A spherical harmonic $Y_{lm}(\theta,\phi)$ carries two integers: $l$ sets the total angular momentum, $m$ its component along the polar axis. Suppose the labels have been lost and only the variation with polar angle $\theta$ remains. Much of what was lost can be recovered from the behaviour close to a pole, where the function itself is nearly zero.

Write $Y_{lm}=e^{im\phi}f(\theta)$. Near $\theta=0$ the sphere is almost flat, and the eigenvalue equation for $f$ reduces to

$$f''+\frac{f'}{\theta}-\frac{m^2}{\theta^2}f\simeq 0,$$

with solutions $\theta^{\pm|m|}$ for $m\neq0$. Smoothness keeps the positive exponent. The term containing $l(l+1)$ is smaller by a factor of order $\theta^2$, so $l$ has no say in the leading power. On doubly logarithmic axes, the initial slope is therefore $|m|$ and nothing else.

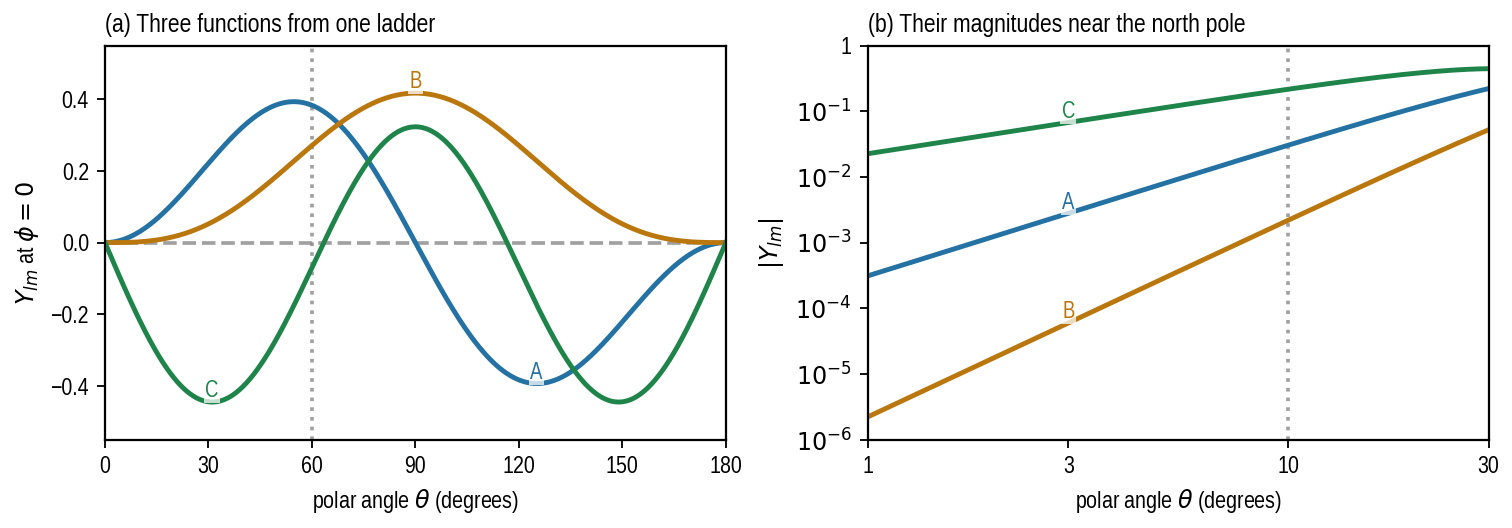

The three curves are exact harmonics, evaluated along the meridian $\phi=0$. In panel (b), the stretch from the left edge to the dotted line covers one decade in angle, so the number of decades that a curve climbs there is its $|m|$. Green curve C rises by very nearly one decade: $|m|=1$. The same count on A and B gives two other integers.

**The second integer from the bend**

The neglected term returns as a departure from the straight line. For $|m|=1$ the exact form is $f\propto\sin\theta\,P_l'(\cos\theta)$, where $P_l$ is the Legendre polynomial and the prime denotes the derivative with respect to its argument. A convenient measure of the bend is

$$R=\frac{|f(30^\circ)|}{30\,|f(1^\circ)|},$$

the value at the right edge of panel (b) divided by what a straight continuation of slope 1 would give. Normalisation cancels, and each candidate $l$ predicts a number:

| $l$ | $R$ for $\lvert m\rvert=1$ |
|---:|---:|
| 1 | 0.95 |
| 2 | 0.83 |
| 3 | 0.66 |
| 4 | 0.47 |

Curve C starts near 0.023 and ends near 0.44. Hence $R\approx0.44/(30\times0.023)=0.64$, which selects $l=3$. An error of ten per cent in the reading at the left edge would not change the choice. A cap of $30^\circ$ around the pole has thus supplied both $|m|$ and $l$, although it contains none of the function's zeros between the poles.

Panel (a) provides an independent test. Apart from the factor $\sin^{|m|}\theta$, $f$ is a polynomial in $\cos\theta$ of degree $l-|m|$, with all its roots simple and strictly between the poles. If $n$ is the number of zero crossings there,

$$l=|m|+n.$$

Curve C crosses the dashed line twice, giving $1+2=3$, in agreement with the bend. Now add slope and crossings for A and for B. The individual counts differ from those of C, but the totals do not: the three functions share one $l$, and each unit of slope gained at the pole is paid for with one zero.

**The sign of $m$**

Neither slope nor crossings can distinguish $m$ from $-m$, because the equation for $f$ contains only $m^2$. The sign of the function can help, provided the phase convention is known. In the Condon–Shortley convention, used here, $Y_{l0}$ is positive at the north pole and the ladder operators connect neighbouring $m$ with positive coefficients. Each step upward from $m=0$ then brings a factor $-1$ into the function near that pole; steps downward bring none. Just beside the north pole, at $\phi=0$, the sign is therefore $(-1)^m$ for $m>0$ and always positive for $m<0$.

Look at the left end of panel (a). C leaves zero downward, which only an odd, positive $m$ permits: it is $Y_{3,1}$. B leaves upward, and its slope in panel (b) is odd, so its $m$ must be negative. A also leaves upward, but with an even slope. Both signs of $m$ then produce exactly the same curve on this meridian, and no refinement of the reading can separate them.

These three verdicts do not have equal standing. The values of $|m|$ and $l$ follow from the differential equation and survive any change of phase. The signs assigned to B and C rest on the convention: if every $Y_{lm}$ were multiplied by $(-1)^m$, the same two curves would belong to the opposite values of $m$.

A second meridian removes both the ambiguity of A and the dependence on convention. Move from $\phi=0$ to a small positive $\phi$ at fixed $\theta$, away from any zero, and divide the new value by the old one. The quotient is $e^{im\phi}$, whatever constant phase the function carries, and the sign of its imaginary part is the sign of $m$. The profile in $\theta$ reveals how strongly the phase must wind around the axis; the direction of winding has to be sought in $\phi$.